# Which curve is the energy?

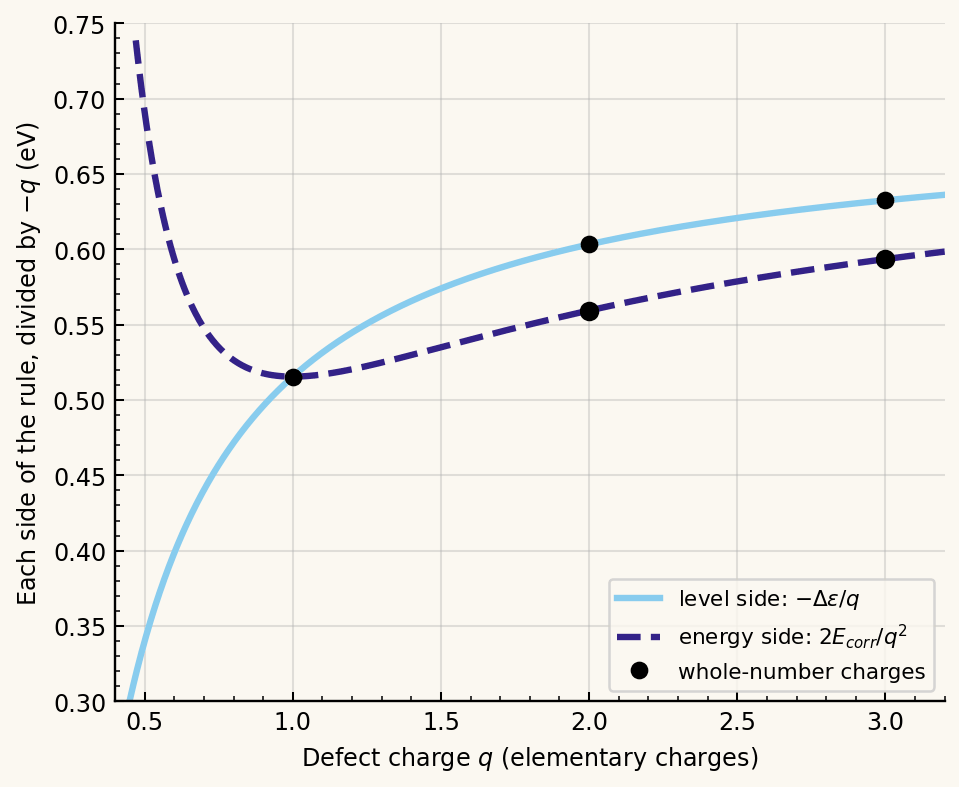

Cover the legend. A point-charge defect sits in a periodic cell of roughly boron nitride size, treated as a linear dielectric. Its ions were relaxed at one charge, then frozen while $q$ varied. Removing the effect of the periodic images and neutralizing background adds $E_{corr}$ to the energy and $\Delta\varepsilon=-dE_{corr}/dq$ to the localized level.

**Task.** Which curve is $2E_{corr}/q^2$, and which is $-\Delta\varepsilon/q$? Then estimate $v_\infty$, the value both would have if only electrons screened the charge.

**Reasoning.** Differentiate the energy side:

$$\frac{d}{dq}\frac{2E_{corr}}{q^2}=\frac{2}{q}\left(-\frac{\Delta\varepsilon}{q}-\frac{2E_{corr}}{q^2}\right)$$

The bracket is the gap between the curves, so the energy curve must be flat where they meet. The dashed one is.

The meeting point also marks the charge $q_0$ at which the ions were relaxed. Its height is $v_0$, the value for screening by electrons and ions together. Charge added later is screened by electrons alone, so

$$-\frac{\Delta\varepsilon}{q}=v_\infty-(v_\infty-v_0)\frac{q_0}{q}$$

At $q=2q_0$, the solid curve has climbed halfway from $v_0$ to $v_\infty$. Read that climb between the black points, double it and add it to $v_0$: you reach about 0.69 eV, above the solid curve's right-hand end.